# Electronegativity equalisation and the diatomic solution

**Problem.** A molecule is described by one charge per atom and an energy that is quadratic in these charges. Derive the equations that fix the charges at given total charge, and find when their solution is a minimum. Solve them for a diatomic molecule AB, examine the solution at large and small bond length, and evaluate it for a model of LiH at equilibrium and stretched.

## 1. Premises and conventions

**P1. Charges.** There are $N$ nuclei at fixed, distinct positions $\mathbf R_i$, with distances $R_{ij}$. Atom $i$ carries the net charge $q_ie$, where $e>0$ is the elementary charge. The pure number $q_i$ is positive when the atom has lost electrons, and it may take any real value.

**P2. Constraint.** The total charge $Qe$ is fixed,

$$\sum_{i=1}^N q_i=Q. \tag{1}$$

There is no other constraint, so charge may pass between any two atoms, whatever their distance.

**P3. Atomic energy.** Measured from the neutral atom, the energy of atom $i$ is

$$E_i(q_i)=\chi_iq_i+\tfrac12\eta_iq_i^2,\qquad \eta_i>0. \tag{2}$$

The electronegativity $\chi_i$ and the hardness $\eta_i$ are energies that do not depend on the geometry. The hardness is defined as the full second derivative of $E_i$, without a factor $\tfrac12$.

**P4. Interaction.** Each pair of atoms contributes $J_{ij}q_iq_j$, counted once. The kernel $J_{ij}=J_{ji}$ depends on $R_{ij}$, is independent of the charges, and tends to zero as $R_{ij}\to\infty$. There is no external field. We write $k=e^2/(4\pi\varepsilon_0)$, so that point charges have $J_{ij}=k/R_{ij}$.

**P5. Equilibrium.** The charges of the molecule are those that minimise the total energy under the constraint (1).

The two parameters in (2) are fixed by requiring the parabola to pass through the energies of the singly charged ions. With the ionisation energy $I_i$ and the electron affinity $Y_i$, the latter positive for a bound anion,

$$E_i(+1)=\chi_i+\tfrac12\eta_i=I_i,\qquad E_i(-1)=-\chi_i+\tfrac12\eta_i=-Y_i.$$

The difference and the sum of these equations give

$$\chi_i=\tfrac12(I_i+Y_i),\qquad \eta_i=I_i-Y_i. \tag{3}$$

## 2. The equalisation equations

By P3 and P4 the total energy is

$$E=\sum_i\left(\chi_iq_i+\tfrac12\eta_iq_i^2\right)+\sum_{i<j}J_{ij}q_iq_j. \tag{4}$$

Define the effective electronegativity of atom $i$ in the molecule as the derivative of $E$ with respect to $q_i$, the other charges being held fixed. The charge $q_i$ occurs once in a pair term with each $j\ne i$, so

$$\chi_i^{\mathrm{eff}}=\frac{\partial E}{\partial q_i}=\chi_i+\eta_iq_i+\sum_{j\ne i}J_{ij}q_j. \tag{5}$$

The second term is the change caused by the atom's own charge. For point charges the third is $e$ times the electrostatic potential that the other atoms produce at atom $i$.

Now move a small amount of electronic charge from atom $i$ to atom $j$, so that $q_i$ rises by $\delta$ and $q_j$ falls by $\delta$. This respects (1), and to first order it changes the energy by

$$\delta E=\left(\chi_i^{\mathrm{eff}}-\chi_j^{\mathrm{eff}}\right)\delta.$$

The energy therefore falls when electrons move towards the atom of higher effective electronegativity. By P1 and P2 either sign of $\delta$ is allowed for every pair. At a minimum the bracket must then vanish for every pair, and all the $\chi_i^{\mathrm{eff}}$ share one value $\bar\chi$:

$$\boxed{\;\chi_i+\eta_iq_i+\sum_{j\ne i}J_{ij}q_j=\bar\chi\quad(i=1,\dots,N),\qquad \sum_iq_i=Q.\;} \tag{6}$$

These are the electronegativity equalisation equations: $N+1$ linear equations for the $N$ charges and $\bar\chi$. They are also the conditions for $E-\bar\chi\left(\sum_iq_i-Q\right)$ to be stationary in the $q_i$ and in $\bar\chi$. The common electronegativity is thus the Lagrange multiplier of the charge constraint.

Introduce the columns $\mathbf q$ and $\boldsymbol\chi$, the column $\mathbf u$ whose entries are all 1, and the symmetric hardness matrix $\mathsf H$ with $H_{ii}=\eta_i$ and $H_{ij}=J_{ij}$ for $i\ne j$. Each pair appears twice in $\mathbf q^T\mathsf H\mathbf q$, so (4) reads

$$E=\boldsymbol\chi^T\mathbf q+\tfrac12\mathbf q^T\mathsf H\mathbf q,$$

and (6) becomes

$$\begin{pmatrix}\mathsf H&-\mathbf u\\ \mathbf u^T&0\end{pmatrix}\begin{pmatrix}\mathbf q\\ \bar\chi\end{pmatrix}=\begin{pmatrix}-\boldsymbol\chi\\ Q\end{pmatrix}. \tag{7}$$

Adding the same constant to all $\chi_i$ adds that constant to $\bar\chi$ and leaves the charges unchanged. The charges therefore depend on the electronegativities through their differences.

## 3. When the solution is a minimum

Equations (6) express stationarity, whereas P5 asks for a minimum. Call a column $\mathbf d$ a *transfer* if $\mathbf u^T\mathbf d=0$. Any two sets of charges that obey (1) differ by a transfer. We show that the condition

$$\mathbf d^T\mathsf H\mathbf d>0\quad\text{for every transfer }\mathbf d\ne\mathbf 0 \tag{8}$$

is necessary and sufficient for a unique minimum.

**Sufficiency.** Suppose that the matrix in (7) sends a column $(\mathbf d,\lambda)$ to zero. Then $\mathsf H\mathbf d=\lambda\mathbf u$ and $\mathbf u^T\mathbf d=0$, whence $\mathbf d^T\mathsf H\mathbf d=0$. By (8), $\mathbf d=\mathbf 0$, and then $\lambda=0$. The matrix is therefore non-singular, and (7) has one solution $\mathbf q^*$.

For any transfer $\mathbf d$, expansion of the quadratic energy gives

$$E(\mathbf q^*+\mathbf d)=E(\mathbf q^*)+\mathbf d^T(\boldsymbol\chi+\mathsf H\mathbf q^*)+\tfrac12\mathbf d^T\mathsf H\mathbf d.$$

The middle term equals $\bar\chi\,\mathbf d^T\mathbf u$ by (7), and so vanishes. The last term is positive by (8). Every other allowed set of charges thus has a higher energy than $\mathbf q^*$.

**Necessity.** Start from any allowed $\mathbf q$ and move along the line $\mathbf q+t\mathbf d$. If $\mathbf d^T\mathsf H\mathbf d<0$, the energy is a downward parabola in $t$ and has no lower bound. If $\mathbf d^T\mathsf H\mathbf d=0$, the energy is linear in $t$, and so is either unbounded below or constant along the line. In neither case is there a unique minimum.

## 4. General solution and the meaning of the common electronegativity

Let $\mathsf H$ be positive definite, which implies (8). Then $\mathsf H^{-1}$ exists and $\mathbf u^T\mathsf H^{-1}\mathbf u>0$. The first $N$ rows of (7) give $\mathbf q^*$ in terms of $\bar\chi$, and inserting this in the last row fixes $\bar\chi$:

$$\mathbf q^*=\mathsf H^{-1}(\bar\chi\,\mathbf u-\boldsymbol\chi),\qquad \bar\chi=\frac{Q+\mathbf u^T\mathsf H^{-1}\boldsymbol\chi}{\mathbf u^T\mathsf H^{-1}\mathbf u}. \tag{9}$$

To find the minimum energy $E^*$, multiply $\mathsf H\mathbf q^*=\bar\chi\mathbf u-\boldsymbol\chi$ from the left by $\mathbf q^{*T}$. This gives $\mathbf q^{*T}\mathsf H\mathbf q^*=\bar\chi Q-\boldsymbol\chi^T\mathbf q^*$, and hence

$$E^*=\tfrac12\left(\boldsymbol\chi^T\mathbf q^*+\bar\chi Q\right). \tag{10}$$

If $Q$ is varied at fixed geometry, the chain rule, (6) and (1) give

$$\frac{dE^*}{dQ}=\sum_i\chi_i^{\mathrm{eff}}\frac{dq_i^*}{dQ}=\bar\chi\,\frac{d}{dQ}\sum_iq_i^*=\bar\chi. \tag{11}$$

So $\bar\chi$ is the slope of the molecule's energy with respect to its charge, as $\chi_i$ is the slope for the neutral free atom.

## 5. The diatomic molecule

Take two atoms A and B at distance $R$, with kernel $J(R)$, and abbreviate

$$\Delta=\chi_B-\chi_A,\qquad S=\eta_A+\eta_B,\qquad D(R)=S-2J(R).$$

Equations (6) are

$$\chi_A+\eta_Aq_A+Jq_B=\bar\chi,\qquad \chi_B+\eta_Bq_B+Jq_A=\bar\chi,\qquad q_A+q_B=Q.$$

Equate the first two left sides and put $q_B=Q-q_A$:

$$\chi_A+JQ+(\eta_A-J)q_A=\chi_B+\eta_BQ-(\eta_B-J)q_A.$$

The terms in $q_A$ collect to $Dq_A$. The kernel enters $D$ twice because each atom's effective electronegativity is shifted by the charge of the other. For $D\ne0$,

$$q_A=\frac{\Delta+(\eta_B-J)Q}{D},\qquad q_B=\frac{-\Delta+(\eta_A-J)Q}{D}. \tag{12}$$

Substitute $q_A$ in $\bar\chi=\chi_A+JQ+(\eta_A-J)q_A$ and use $JD+(\eta_A-J)(\eta_B-J)=\eta_A\eta_B-J^2$:

$$\bar\chi=\frac{(\eta_B-J)\chi_A+(\eta_A-J)\chi_B+(\eta_A\eta_B-J^2)Q}{D}. \tag{13}$$

Every transfer is a multiple of $\mathbf d=(1,-1)^T$, for which $\mathbf d^T\mathsf H\mathbf d=\eta_A+\eta_B-2J$. The stability condition (8) is therefore $D>0$.

**The neutral molecule.** From here on let $Q=0$ and $q_A=-q_B=q$. Take the electronegativities to be different, and label the atoms so that $\Delta>0$. Equation (12) gives

$$\boxed{\;q^*=q_A=-q_B=\frac{\chi_B-\chi_A}{\eta_A+\eta_B-2J(R)}.\;} \tag{14}$$

For $D>0$ the less electronegative atom A is positive.

The same result follows without a multiplier. Putting $q_A=q$ and $q_B=-q$ in (4) and completing the square gives

$$E(q)=-\Delta\,q+\tfrac12Dq^2=\tfrac12D\left(q-\frac{\Delta}{D}\right)^2-\frac{\Delta^2}{2D}. \tag{15}$$

For $D>0$ the minimum lies at (14), and its energy is

$$E^*=-\frac{\Delta^2}{2D}=-\tfrac12\Delta\,q^*, \tag{16}$$

in agreement with (10). Thus $\Delta$ is the energy gained per unit of charge at the start of the transfer, and $D$ is the stiffness that opposes it. The attraction $-Jq^2$ of the two opposite charges lowers this stiffness from $S$ to $S-2J$.

Three consequences follow for $D>0$.

**Common electronegativity.** Equation (13) can be written as

$$\bar\chi=\chi_A+(\eta_A-J)q^*=\chi_B-(\eta_B-J)q^*. \tag{17}$$

Since $q^*>0$, the value $\bar\chi$ lies between $\chi_A$ and $\chi_B$ when $J$ is smaller than both hardnesses. It lies below $\chi_A$ when $J>\eta_A$.

**Dipole moment.** For charges distributed spherically about the nuclei, the dipole points from the negative atom B to the positive atom A and has the magnitude

$$\mu=e\,q^*R. \tag{18}$$

**Dependence on distance.** Differentiating (14) and (16), with $dD/dR=-2\,dJ/dR$, gives

$$\frac{dq^*}{dR}=\frac{2q^*}{D}\frac{dJ}{dR},\qquad \frac{dE^*}{dR}=-q^{*2}\frac{dJ}{dR}. \tag{19}$$

If $J$ decreases with $R$, stretching the bond lowers the charge and raises the energy. Then $E^*(R)$ has no stationary point, so the equilibrium bond length has to be supplied as a parameter. A repulsion that depends on $R$ but not on the charges can be added to (4) without changing (14).

## 6. The dissociation limit

By P4, $J\to0$ and $D\to S>0$ as $R\to\infty$. The solution is then a minimum, with

$$\boxed{\;q_\infty=\frac{\chi_B-\chi_A}{\eta_A+\eta_B}\ne0,\;}\qquad E_\infty=-\frac{\Delta^2}{2S},\qquad \bar\chi_\infty=\frac{\eta_B\chi_A+\eta_A\chi_B}{S}. \tag{20}$$

The separated atoms remain charged, their energy lies below that of the two neutral atoms, and the dipole (18) grows without bound as $e\,q_\infty R$.

For the approach to this limit take $J=k/R$ and define

$$R_c=\frac{2k}{\eta_A+\eta_B}. \tag{21}$$

Then $D=S(1-R_c/R)$, and for $R>R_c$

$$q^*=\frac{q_\infty}{1-R_c/R},\qquad E^*=\frac{E_\infty}{1-R_c/R}. \tag{22}$$

Expanding in the geometric series and using $E_\infty R_c=-kq_\infty^2$ gives

$$q^*=q_\infty\left(1+\frac{R_c}{R}\right)+O(R^{-2}),\qquad E^*=E_\infty-\frac{kq_\infty^2}{R}+O(R^{-2}). \tag{23}$$

The leading interaction is the Coulomb attraction of the two residual charges.

**Origin of the residual charge.** Compare (20) with the states in which each separated atom holds a whole number of electrons. For an integer $q=n$ and $J=0$, equation (15) gives $E(n)=-\Delta n+\tfrac12Sn^2$. In particular, by (3), the ion pair $\mathrm A^+\mathrm B^-$ has the energy

$$E(1)=\tfrac12S-\Delta=I_A-Y_B. \tag{24}$$

Suppose that $I_A>Y_B$, which by (24) is the same as $q_\infty<\tfrac12$. Then for every integer $n\ne0$

$$E(n)\ge\lvert n\rvert\left(\tfrac12S\lvert n\rvert-\Delta\right)>0.$$

The neutral atoms, with energy zero, are thus the lowest state of integer charge. A statistical mixture of such states has a mean energy that is a weighted average of the $E(n)$, so it cannot lie lower.

Take in particular the mixture that contains the ion pair with probability $q$ and the neutral atoms with probability $1-q$. Its mean charge on A is $q$, and its mean energy is the straight line $q(I_A-Y_B)$, which is lowest at $q=0$. The parabola (15) meets this line at $q=0$ and $q=1$, but between them it lies lower by

$$q\,(I_A-Y_B)-\left(-\Delta\,q+\tfrac12Sq^2\right)=\tfrac12S\,q(1-q). \tag{25}$$

At $q=0$ the line has the positive slope $I_A-Y_B$, while the parabola has the negative slope $-\Delta$. The residual charge therefore comes from using the parabola between the integers (P1 and P3) while allowing transfer over any distance (P2). Under these premises two atoms of different electronegativity do not separate into neutral atoms, even when the neutral atoms are the lowest state of integer charge.

## 7. The divergence at short distance

Equation (15) distinguishes three cases.

- **$2J<\eta_A+\eta_B$.** The parabola opens upwards and (14) is its minimum. As $2J$ rises towards $\eta_A+\eta_B$, $q^*\to+\infty$ and $E^*\to-\infty$.
- **$2J=\eta_A+\eta_B$.** The energy is $-\Delta\,q$. It has no stationary point, and equations (6) have no solution.
- **$2J>\eta_A+\eta_B$.** The parabola opens downwards. Equation (14) gives a finite negative number, but this is the position of a maximum. The energy has no lower bound, and P5 defines no charge.

For point charges these cases are $R>R_c$, $R=R_c$ and $R<R_c$. The charge leaves the interval between the ions used in (3) before the divergence is reached. If $q_\infty<1$, setting $q^*=1$ in (22) gives the distance at which this happens:

$$R_1=\frac{R_c}{1-q_\infty}=\frac{2k}{S-\Delta}>R_c. \tag{26}$$

## 8. A kernel that keeps the minimum

The divergence requires $2J$ to reach $S$. We now construct a kernel for which $2J<S$ at every $R>0$. Spread the net charge of atom $i$ over a normalised Gaussian of fixed width $a_i$,

$$\rho_i(\mathbf r)=(\pi a_i^2)^{-3/2}\exp\left(-\lvert\mathbf r-\mathbf R_i\rvert^2/a_i^2\right).$$

Its Fourier transform is

$$\hat\rho_i(\mathbf p)=\int\rho_i(\mathbf r)\exp(-\mathrm i\,\mathbf p\cdot\mathbf r)\,d^3r=\exp\left(-\tfrac14p^2a_i^2-\mathrm i\,\mathbf p\cdot\mathbf R_i\right).$$

The transform of $1/r$ is $4\pi/p^2$. By the convolution theorem and Parseval's theorem, the Coulomb integral of two such clouds is

$$G_{ij}=k\iint\frac{\rho_i(\mathbf r)\rho_j(\mathbf r')}{\lvert\mathbf r-\mathbf r'\rvert}\,d^3r\,d^3r'=k\int\frac{d^3p}{(2\pi)^3}\,\frac{4\pi}{p^2}\,\hat\rho_i\,\overline{\hat\rho_j}, \tag{27}$$

where the long bar denotes the complex conjugate. Put $R=R_{ij}$ and $s^2=a_i^2+a_j^2$. The average of the phase factor over the directions of $\mathbf p$ is $\sin(pR)/(pR)$, so

$$G_{ij}=\frac{2k}{\pi R}\int_0^\infty\exp\left(-\tfrac14p^2s^2\right)\frac{\sin pR}{p}\,dp.$$

The integral vanishes at $R=0$. Its derivative with respect to $R$ is the Gaussian cosine integral, equal to $(\sqrt\pi/s)\exp(-R^2/s^2)$. Integrating this from 0 to $R$ gives $\tfrac\pi2\operatorname{erf}(R/s)$, and therefore

$$G_{ij}=\frac kR\operatorname{erf}\frac Rs=\frac{2k}{\sqrt\pi}\int_0^{1/s}\exp(-R^2t^2)\,dt. \tag{28}$$

The last form shows that $G_{ij}$ decreases monotonically from $2k/(\sqrt\pi\,s)$ at $R=0$. For $i=j$ we have $R=0$ and $s=\sqrt2\,a_i$, so the self-integral is $G_{ii}=\sqrt{2/\pi}\,k/a_i$.

Now take $J_{ij}=G_{ij}$ for $i\ne j$. For any real column $\mathbf d$, equation (27) gives

$$\mathbf d^T\mathsf H\mathbf d=\sum_i(\eta_i-G_{ii})d_i^2+k\int\frac{d^3p}{(2\pi)^3}\,\frac{4\pi}{p^2}\,\Bigl\lvert\sum_id_i\hat\rho_i\Bigr\rvert^2.$$

Gaussians on distinct centres are linearly independent, so the integral is positive for $\mathbf d\ne\mathbf 0$. Hence, if $\eta_i\ge G_{ii}$ for all atoms, $\mathsf H$ is positive definite at every geometry, and (9) is the unique minimum.

We choose the smallest widths that meet this condition, for which each hardness equals the self-integral of its cloud:

$$a_i=\sqrt{\frac2\pi}\,\frac{k}{\eta_i}. \tag{29}$$

For the diatomic molecule the upper bound of the kernel is then

$$J(0)=\frac{2k}{\sqrt\pi\,s}=\frac{\sqrt2\,\eta_A\eta_B}{\sqrt{\eta_A^2+\eta_B^2}}\le\sqrt{\eta_A\eta_B}, \tag{30}$$

where the inequality follows from $\eta_A^2+\eta_B^2\ge2\eta_A\eta_B$. For every $R>0$, therefore,

$$D(R)>D(0)\ge\left(\sqrt{\eta_A}-\sqrt{\eta_B}\right)^2\ge0,$$

and the charge (14) is finite.

The difference between $k/R$ and (28) is $(k/R)\operatorname{erfc}(R/s)$, which falls faster than any power of $1/R$. The limit (20) and the expansions (23) thus hold for this kernel too. With the widths (29), spreading the charges keeps $q^*$ finite at every $R>0$ and leaves the residual charge unchanged.

**Range of validity.** Equations (6) follow from P1 to P5, and they give the unique minimum under condition (8). Equation (14) gives the charges of a neutral diatomic molecule under the same premises, wherever $2J(R)<\eta_A+\eta_B$. The limit (20) holds for every kernel allowed by P4.

## 9. Numerical illustration: a model of LiH

Let A be Li and B be H. The following round values are assumed parameters, and all results below belong to the model that they define:

- for Li, $I_A$ = 5.4 eV and $Y_A$ = 0.6 eV;
- for H, $I_B$ = 13.6 eV and $Y_B$ = 0.8 eV;
- the equilibrium bond length $R_e$ = 1.6 Å.

**Atomic parameters.** Equation (3) gives $\chi_A$ = 3 eV and $\eta_A$ = 4.80 eV for Li, and $\chi_B$ = 7.20 eV and $\eta_B$ = 12.8 eV for H. Hence $\Delta$ = 4.20 eV and $S$ = 17.6 eV. The Coulomb constant is $k$ = 14.40 eV Å.

**Point charges.** By (21) the divergence lies at $R_c$ = 1.64 Å, and by (26) the charge reaches 1 at $R_1$ = 2.15 Å. The assumed bond length is smaller than $R_c$. At $R_e$ the kernel is $J$ = 9.00 eV and the stiffness is $D$ = −0.40 eV, which is negative. Equation (14) returns −10.5 for the charge on Li. This is the maximum of the third case in section 7, so the point-charge model has no equilibrium charge at $R_e$.

**Gaussian charges at equilibrium.** Equation (29) gives $a_A$ = 2.39 Å and $a_B$ = 0.898 Å, so that $s$ = 2.56 Å. At $R_e$, equation (28) gives $J$ = 5.62 eV, and $D$ = 6.37 eV is positive. From (14), (16) and (18):

- the charge on Li is $q^*$ = 0.659, and that on H is its negative;
- the energy is $E^*$ = −1.38 eV;
- the dipole moment is $\mu$ = 5.07 debye.

As a check on equalisation, (5) gives 2.46 eV for Li and 2.46 eV for H. This common value lies below both atomic electronegativities, as (17) requires, because $J>\eta_A$ at this distance.

**Stretching the bond.** The table gives the results for the Gaussian kernel, with the point-charge value of $q^*$ in the last column.

| $R/R_e$ | $J$ (eV) | $q^*$ | $\bar\chi$ (eV) | $E^*$ (eV) | $\mu$ (debye) | $q^*$, point charges |
|---|---|---|---|---|---|---|
| 1 | 5.62 | 0.659 | 2.46 | −1.38 | 5.07 | no minimum |
| 3/2 | 4.89 | 0.538 | 2.95 | −1.13 | 6.20 | 0.750 |
| 2 | 4.15 | 0.452 | 3.29 | −0.949 | 6.95 | 0.488 |
| 4 | 2.25 | 0.321 | 3.82 | −0.673 | 9.85 | 0.321 |
| 10 | 0.900 | 0.266 | 4.04 | −0.558 | 20.4 | 0.266 |
| $\infty$ | 0 | 0.239 | 4.15 | −0.501 | unbounded | 0.239 |

The charge falls and the energy rises with $R$, in accordance with (19). By (30) the Gaussian charge stays below $\Delta/D(0)$ = 0.859 at all distances, so it remains within the interval between the ions used in (3).

Point charges and Gaussian charges are compared in the plot of the charge (14) on Li against $R$, with $\Delta$ = 4.20 eV and $S$ = 17.6 eV for both. As the bond is shortened, the point-charge value passes 1 at $R_1$ = 2.15 Å and rises towards its divergence at $R_c$ = 1.64 Å, just to the left of the plotted range, while the Gaussian value stays below 1. Beyond about $2s$ = 5.1 Å the two curves practically coincide, and they fall slowly towards the same residual charge $q_\infty$ = 0.239.

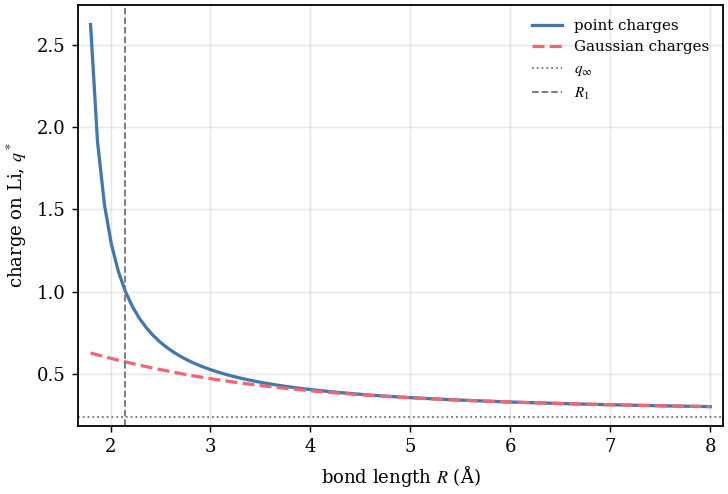

**Dissociation.** By (24) the separated ion pair $\mathrm{Li}^+\mathrm H^-$ lies 4.60 eV above the neutral atoms, which are therefore the lowest state of integer charge. The equalisation solution nevertheless leaves the charge $q_\infty$ = 0.239 on Li, which is 36 per cent of its value at $R_e$, and its energy lies 0.501 eV below that of the neutral atoms.